1. Equation, conventions and claim

I take Mathieu's equation in the form

y″ + (a − 2q cos 2x) y = 0,   (1)

with a and q real. The shift x → x + π/2 reverses the sign of q and does not change whether the solutions are bounded, so I take q > 0. I fix an integer n ≥ 1. Every O-symbol below refers to q → 0 at this fixed n, with a constant that may depend on n. An empty sum is 0, and an empty product or determinant is 1.

The coefficient in (1) is real and continuous and has period π, so Floquet's theorem and the oscillation theorem for Hill's equation apply. By these theorems the n-th instability interval, inside which one solution grows exponentially with x, lies between the two values of a that tend to n² as q → 0 and admit a nonzero solution with

y(x + π) = (−1)ⁿ y(x).   (2)

I call aₙ the value whose solution is even in x and bₙ the value whose solution is odd, and I write Wₙ = aₙ − bₙ. I will show that

Wₙ = 2qⁿ / (4ⁿ⁻¹ [(n − 1)!]²) × (1 + O(q²)),   (3)

and then find the coefficient of q² in the bracket.

2. The equation as a chain of harmonics

A solution of (1) is smooth. If it obeys (2), it therefore has a Fourier series

y(x) = ∑ cₖ exp(ikx)

that may be differentiated term by term, where k runs over the integers with the parity of n. Since 2 cos 2x = exp(2ix) + exp(−2ix), the coefficient of exp(ikx) in (1) gives

(a − k²) cₖ = q (cₖ₋₂ + cₖ₊₂).   (4)

I read (4) as the eigenvalue problem (K + qV)c = ac on square-summable sequences. The operator K is diagonal with entries k². The operator V joins each site k to its neighbours k ± 2 with unit weight. It is the sum of two shifts of norm 1, so ‖V‖ ≤ 2. The operator K + qV is self-adjoint and bounded below, and its spectrum is discrete because k² → ∞ and V is bounded.

At q = 0 the eigenvalue n² belongs to the two sites k = n and k = −n, that is, to exp(inx) and exp(−inx). I call all other sites off-resonant. Let dₙ be the distance from n² to the nearest other value of k² on the chain. For n = 1 that value is 9, and for n ≥ 2 it is (n − 2)², so

d₁ = 8,   dₙ = 4(n − 1) for n ≥ 2.

From here on I impose

q < dₙ/4.   (5)

The reflection k → −k commutes with K and V, so I can treat even sequences (c₋ₖ = cₖ) and odd sequences (c₋ₖ = −cₖ) separately. They represent even and odd functions y. In each class n² is a simple eigenvalue of K. By the min-max principle, adding qV moves each ordered eigenvalue by at most 2q. The eigenvalue that starts at n² thus stays within 2q < dₙ/2 of it, while all others stay at least dₙ − 2q > dₙ/2 away. Each class therefore has a single eigenvalue in the window |a − n²| ≤ dₙ/2. These two eigenvalues are aₙ and bₙ, and

|aₙ − n²| ≤ 2q,   |bₙ − n²| ≤ 2q.   (6)

3. Eliminating the off-resonant harmonics

I mark by a prime the restriction of a sequence or an operator to the off-resonant sites. For complex a with |a − n²| ≤ dₙ/2, the diagonal operator G₀ = (a − K′)⁻¹ has norm at most 2/dₙ. Hence ‖qV′G₀‖ ≤ 4q/dₙ, which is less than 1 by (5), and the Neumann series

G = (a − K′ − qV′)⁻¹ = G₀ + qG₀V′G₀ + q²G₀V′G₀V′G₀ + …   (7)

converges. Its elements G(k, k′) are analytic in a and q, and they and their derivatives with respect to a stay bounded as q → 0 and a → n². Each factor V′ makes one step along the chain, and a return to the starting site takes an even number of steps. The diagonal elements G(k, k) are therefore even functions of q.

Removing the sites ±n cuts the chain into three pieces: an upper tail k ≥ n + 2, a lower tail k ≤ −n − 2, and an inner piece with the n − 1 sites

kⱼ = n − 2j,   j = 1, …, n − 1.

The inner piece is empty for n = 1. No element of V′ joins different pieces, so no element of G does.

Let v₊ be the sequence equal to 1 on the off-resonant neighbours of the site n and 0 elsewhere, and let v₋ be its mirror image. The off-resonant rows of (4) read (a − K′ − qV′)c′ = q(v₊cₙ + v₋c₋ₙ), and their solution is

c′ = qG (v₊cₙ + v₋c₋ₙ).   (8)

I insert (8) into the two remaining rows, k = n and k = −n, and use the reflection symmetry to obtain

(a − n² − q²σ) cₙ = T c₋ₙ,
(a − n² − q²σ) c₋ₙ = T cₙ.   (9)

Here σ = ⟨v₊, Gv₊⟩ collects the excursions that return to the site they left. For n ≥ 2,

σ(a, q) = G(n + 2, n + 2) + G(n − 2, n − 2),   (10)

and for n = 1 the second term is absent. The quantity T collects the passages from −n to n. For n = 1 these two sites are neighbours and T = q. For n ≥ 2 the passage runs through the inner piece, and

T(a, q) = q² G(n − 2, −n + 2).   (11)

No term has been dropped in going from (4) to (9).

4. The n-step coupling

For n ≥ 2 the inner block of a − K′ − qV′ is a tridiagonal matrix A of order m = n − 1. Its diagonal entries are a − kⱼ², and its entries next to the diagonal are −q. I write D(a, q) = det A.

The element of G in (11) is the corner element (1, m) of A⁻¹, which I compute by Cramer's rule. Deleting the last row and the first column of A leaves a triangular matrix of order m − 1 with −q in every diagonal place. The cofactor is therefore (−1)ᵐ⁺¹(−q)ᵐ⁻¹ = qᵐ⁻¹ = qⁿ⁻². With the factor q² in (11) this gives

T(a, q) = qⁿ / D(a, q).   (12)

Equation (12) also covers n = 1, where D = 1.

At a = n² and q = 0 the matrix A is diagonal, with entries

εⱼ = n² − (n − 2j)² = 4j(n − j).   (13)

As j runs from 1 to n − 1, both j and n − j run through the integers from 1 to n − 1. The product of the entries is therefore

Pₙ = D(n², 0) = ∏ εⱼ = 4ⁿ⁻¹ [(n − 1)!]².   (14)

So the lowest term of T is qⁿ/Pₙ. It has one factor q for each of the n steps from exp(−inx) to exp(inx), and one denominator εⱼ for each of the n − 1 off-resonant harmonics on the way.

I also need the way D depends on q. A permutation that contributes to a tridiagonal determinant is a product of disjoint exchanges of adjacent indices, and each exchange replaces two adjacent diagonal entries by the factor −q². Thus D is a polynomial in a and q². For a − n² = O(q²), keeping the terms with no exchange or one exchange gives

D(a, q) = Pₙ [1 + (a − n²) S₁ − q² S₂ + O(q⁴)],   (15)

where

S₁ = ∑ 1/εⱼ over j = 1, …, n − 1,
S₂ = ∑ 1/(εⱼ εⱼ₊₁) over j = 1, …, n − 2.

5. The two edges and their difference

An even or odd eigenvector has cₙ ≠ 0, since otherwise c₋ₙ = 0 as well and (8) makes the whole sequence vanish. I put c₋ₙ = cₙ in (9) for the even solution and c₋ₙ = −cₙ for the odd one, divide by cₙ and use (12):

aₙ = n² + q²σ(aₙ, q) + qⁿ/D(aₙ, q),
bₙ = n² + q²σ(bₙ, q) − qⁿ/D(bₙ, q).   (16)

For n ≥ 3 the term q²σ is of lower order in q than the splitting I am looking for, so I subtract the two equations before expanding anything. The same function σ appears in both, and its difference is proportional to Wₙ:

σ(aₙ, q) − σ(bₙ, q) = −Z Wₙ.

Here Z is the mean of −∂σ/∂a over the segment from bₙ to aₙ. The subtraction gives Wₙ = −q²ZWₙ + qⁿ[1/D(aₙ, q) + 1/D(bₙ, q)]. For real a the operator G is self-adjoint and ∂G/∂a = −G², so −∂σ/∂a = ‖Gv₊‖² and Z ≥ 0. I may therefore divide by 1 + q²Z:

Wₙ = qⁿ [1/D(aₙ, q) + 1/D(bₙ, q)] / (1 + q²Z).   (17)

This identity fixes the sign of Wₙ throughout the range (5). For n ≥ 2, the min-max principle pairs the eigenvalues of the inner block of K′ + qV′ with the numbers kⱼ², each within 2q of its partner. Together with (6), this shows that at a = aₙ or a = bₙ the determinant D is a product of n − 1 factors lying between εⱼ − 4q and εⱼ + 4q. Each factor is positive, because εⱼ ≥ 4(n − 1) > 4q. For n = 1, D = 1 is positive too. Hence

0 < Wₙ ≤ 2qⁿ / ∏ (εⱼ − 4q).   (18)

The interval is open, its upper edge belongs to the even solution, and Wₙ is its width.

Now I let q → 0. For n ≥ 2, the functions σ and 1/D are bounded, so (16) shows that aₙ − n² and bₙ − n² are O(q²). Equation (15) then gives D = Pₙ(1 + O(q²)) at both edges. For n = 1, D = P₁ = 1 from the start. In both cases Z is bounded, so 1 + q²Z = 1 + O(q²). Inserting these estimates in (17) gives

Wₙ = (2qⁿ/Pₙ)(1 + O(q²)),

which with (14) is the claim (3).

6. The coefficient of q²

I first take n ≥ 2. By (17) I need the mean position of the two edges, the sums S₁ and S₂, and Z at q = 0.

Since σ is even in q, (7) and (10) give

σ(a, q) = 1/(a − (n − 2)²) + 1/(a − (n + 2)²) + O(q²).

At a = n² the two denominators are 4(n − 1) and −4(n + 1). The whole segment from bₙ to aₙ lies within O(q²) of n², so on it

σ = 1/(4(n − 1)) − 1/(4(n + 1)) + O(q²) = 1/(2(n² − 1)) + O(q²),

Z = 1/(16(n − 1)²) + 1/(16(n + 1)²) + O(q²) = (n² + 1)/(8(n² − 1)²) + O(q²).   (19)

Next I add the two equations (16). Their last terms combine to qⁿ[1/D(aₙ, q) − 1/D(bₙ, q)], which is O(qⁿ⁺²) by (15) and hence O(q⁴). The centre of the interval is therefore

(aₙ + bₙ)/2 = n² + q²/(2(n² − 1)) + O(q⁴).   (20)

I invert (15) at each edge and add the results. The terms linear in a − n² then involve the centre (20), and

1/D(aₙ, q) + 1/D(bₙ, q) = (2/Pₙ) [1 + q² (S₂ − S₁/(2(n² − 1))) + O(q⁴)].   (21)

To do the sums I define L = 1 + 1/2 + … + 1/(n − 1). The partial fractions 1/(j(n − j)) = [1/j + 1/(n − j)]/n give

S₁ = L/(2n).

For S₂ I use (j + 1)(n − j) − j(n − 1 − j) = n, which gives

1/(εⱼ εⱼ₊₁) = (1/(16n)) [1/(j(n − 1 − j)) − 1/((j + 1)(n − j))].

I split each of the two fractions in the same way and sum over j = 1, …, n − 2. The first sums to 2[L − 1/(n − 1)]/(n − 1), and the second to 2(L − 1)/(n + 1). Collecting the terms with and without L, I find

S₂ = L/(4n(n² − 1)) + (n − 3)/(8(n − 1)²(n + 1)).

At n = 2 this expression vanishes, as the empty sum must. Its first term equals S₁/(2(n² − 1)), so L cancels in (21) and leaves

S₂ − S₁/(2(n² − 1)) = (n − 3)(n + 1)/(8(n² − 1)²).

The denominator of (17) subtracts the leading value of Z in (19) from this coefficient. The numerators combine to (n − 3)(n + 1) − (n² + 1) = −2(n + 2), so the coefficient of q² is −(n + 2)/(4(n² − 1)²).

For n = 1, (17) reads W₁ = 2q/(1 + q²Z), and σ = 1/(a − 9) + O(q²). The definition of Z then gives Z = 1/((9 − a₁)(9 − b₁)) + O(q²). By (16), a₁ = 1 + q + O(q²) and b₁ = 1 − q + O(q²). The terms linear in q cancel in the product, so Z = 1/64 + O(q²).

Both cases together give

Wₙ = 2qⁿ / (4ⁿ⁻¹ [(n − 1)!]²) × [1 − γₙq² + O(q⁴)],   (22)

γ₁ = 1/64,   γₙ = (n + 2)/(4(n² − 1)²) for n ≥ 2.

Equations (17) and (18) rest on the condition (5). Equations (3) and (22) are expansions for q → 0 at fixed n.

7. Avoided crossings of a Cooper-pair box

My model of the box is a superconducting island of total capacitance C, joined to a reservoir by one Josephson junction. Its states are labelled by the integer number N of excess Cooper pairs, and it has no quasiparticles and no coupling to an environment. I define the charging energy as E_C = e²/(2C), with e the elementary charge, and measure the gate-induced charge n_g in units of 2e. The Josephson energy E_J is positive and independent of N. The amplitudes ψ(N) of a stationary state of energy E obey

4E_C (N − n_g)² ψ(N) − (E_J/2) [ψ(N − 1) + ψ(N + 1)] = E ψ(N).   (23)

At E_J = 0 the charge states N = 0 and N = n cross at n_g = n/2, with energy n²E_C. Shifting N and n_g by the same integer leaves (23) unchanged, so this crossing represents every crossing of two charge states that differ by n pairs. I set

n_g = n/2 + δ,   k = 2N − n,   cₖ = (−1)ᴺ ψ(N),   a = E/E_C,   q = E_J/(2E_C).

The factor (−1)ᴺ reverses the sign of the tunnelling term, and 4(N − n_g)² = (k − 2δ)². Equation (23) becomes

(a − (k − 2δ)²) cₖ = q (cₖ₋₂ + cₖ₊₂).   (24)

At δ = 0 this is (4). The resonant harmonics are the charge states 0 and n, and the inner piece consists of the charge states 1, …, n − 1. These n − 1 states lie below the crossing. Counting the ground level as level 0, the pair that splits therefore consists of levels n − 1 and n, with energies E_C bₙ and E_C aₙ.

Their splitting is ΔEₙ = E_C Wₙ. I use 2qE_C = E_J and q/4 = E_J/(8E_C) in (22) to get

ΔEₙ = E_J (E_J/(8E_C))ⁿ⁻¹ / [(n − 1)!]² × [1 − γₙq² + O(q⁴)].   (25)

It follows that successive splittings have the ratio

ΔEₙ₊₁/ΔEₙ = (E_J/(8n²E_C)) (1 + O(q²)).

To find the range of gate charge over which the crossing is avoided, I let δ = O(qⁿ). For small q the off-resonant denominators remain bounded away from zero, so the elimination of section 3 applies to (24), with σ and D now analytic in δ as well. Reflection of the chain reverses δ. The two diagonal entries of the reduced problem are thus (n − 2δ)² + q²σ(δ) and (n + 2δ)² + q²σ(−δ), and the coupling is still T = qⁿ/D. Writing σₑ and σₒ for the parts of σ that are even and odd in δ, I set the determinant of the reduced problem to zero and obtain

a = n² + 4δ² + q²σₑ ± R,   R = √[(4nδ − q²σₒ)² + T²].

Because R > 0, each of the two levels keeps by continuity the sign it has at δ = 0.

The odd part σₒ is O(δ), so 4nδ − q²σₒ = 4nδ(1 + O(q²)). For n ≥ 2 both δ and a − n² are O(q²), so T = (qⁿ/Pₙ)(1 + O(q²)); for n = 1, T = q. When I subtract the equations of the two levels, the terms q²σₑ differ by O(q²) times the splitting itself, as in section 5. The result is

ΔEₙ(δ) = √[ΔEₙ² + (8nE_C δ)²] × (1 + O(q²)).   (26)

To this order the splitting is smallest at δ = 0 and has grown by the factor √2 at |δ| = δₙ, where

δₙ = ΔEₙ/(8nE_C) = Wₙ/(8n).   (27)

8. Numerical illustration

I take a model box with the assumed parameters E_C/h = 5 GHz and E_J/h = 6 GHz, where h is Planck's constant; the numbers below belong to this model. The parameters give q = 0.60. The smallest value of dₙ/4 is 1, so (5) holds for every n.

For n = 1 to 5 I evaluate ΔEₙ/h in three ways. The first is the leading term of (25), and the second includes the factor 1 − γₙq². The third is the difference between levels n and n − 1 found by diagonalising (23) at n_g = n/2 on the charge states N = −8, …, n + 8.

n = 1:  leading 6.0000 GHz,  corrected 5.9662 GHz,  diagonalised 5.9665 GHz
n = 2:  leading 900.00 MHz,  corrected 864.00 MHz,  diagonalised 866.66 MHz
n = 3:  leading 33.750 MHz,  corrected 33.513 MHz,  diagonalised 33.511 MHz
n = 4:  leading 562.50 kHz,  corrected 561.15 kHz,  diagonalised 561.15 kHz
n = 5:  leading 5.2734 kHz,  corrected 5.2677 kHz,  diagonalised 5.2677 kHz

In each row the leading term lies above the diagonalised value, in agreement with the sign of the q² term in (25). The relative excess is largest at n = 2, where it is 3.8 percent. Including the q² term reduces the magnitude of that deviation to 0.31 percent. From the one-pair crossing to the five-pair crossing the diagonalised splitting falls by a factor of 1.13 × 10⁶.

The diagonalised splitting, divided by the leading term of (25), is compared in the figure with the factor 1 − γₙq² for n = 2, 3 and 4, as E_J varies at fixed E_C/h = 5 GHz up to almost q = 1. All three ratios tend to 1 as E_J → 0 and fall below it as E_J grows. For n = 3 and 4 the q² term accounts for nearly the whole decrease, while for n = 2 it visibly overestimates the decrease as q approaches 1.

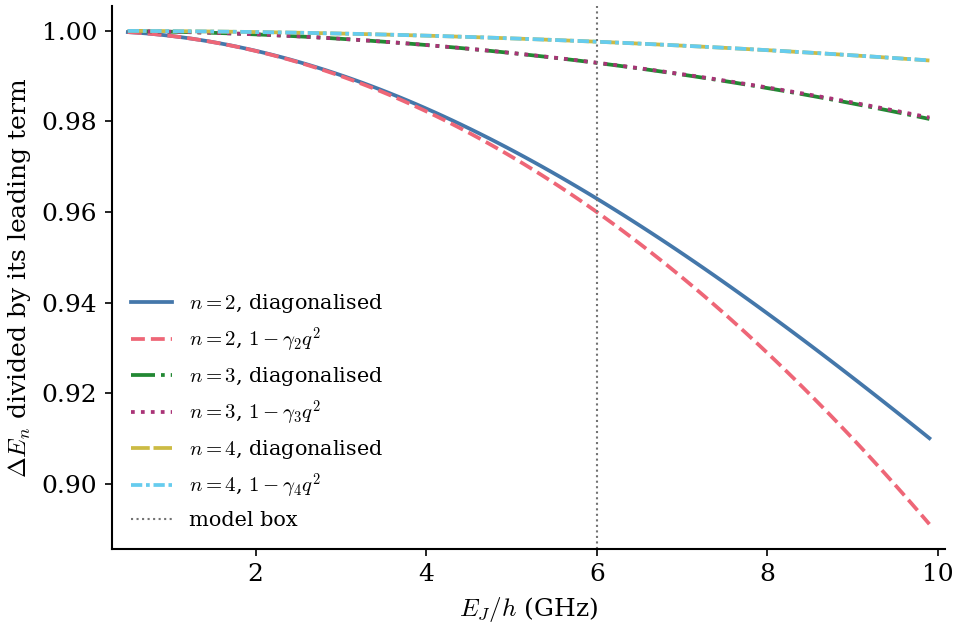

With the corrected splittings, (27) gives the half-widths in gate charge δ₃ = 2.79 × 10⁻⁴ for the three-pair crossing and δ₅ = 2.63 × 10⁻⁸ for the five-pair crossing, in units of 2e. Diagonalising (23) again at n_g = 3/2 + δ₃, I find a splitting 1.412 times that at n_g = 3/2, against the factor √2 = 1.414 given by the leading term of (26).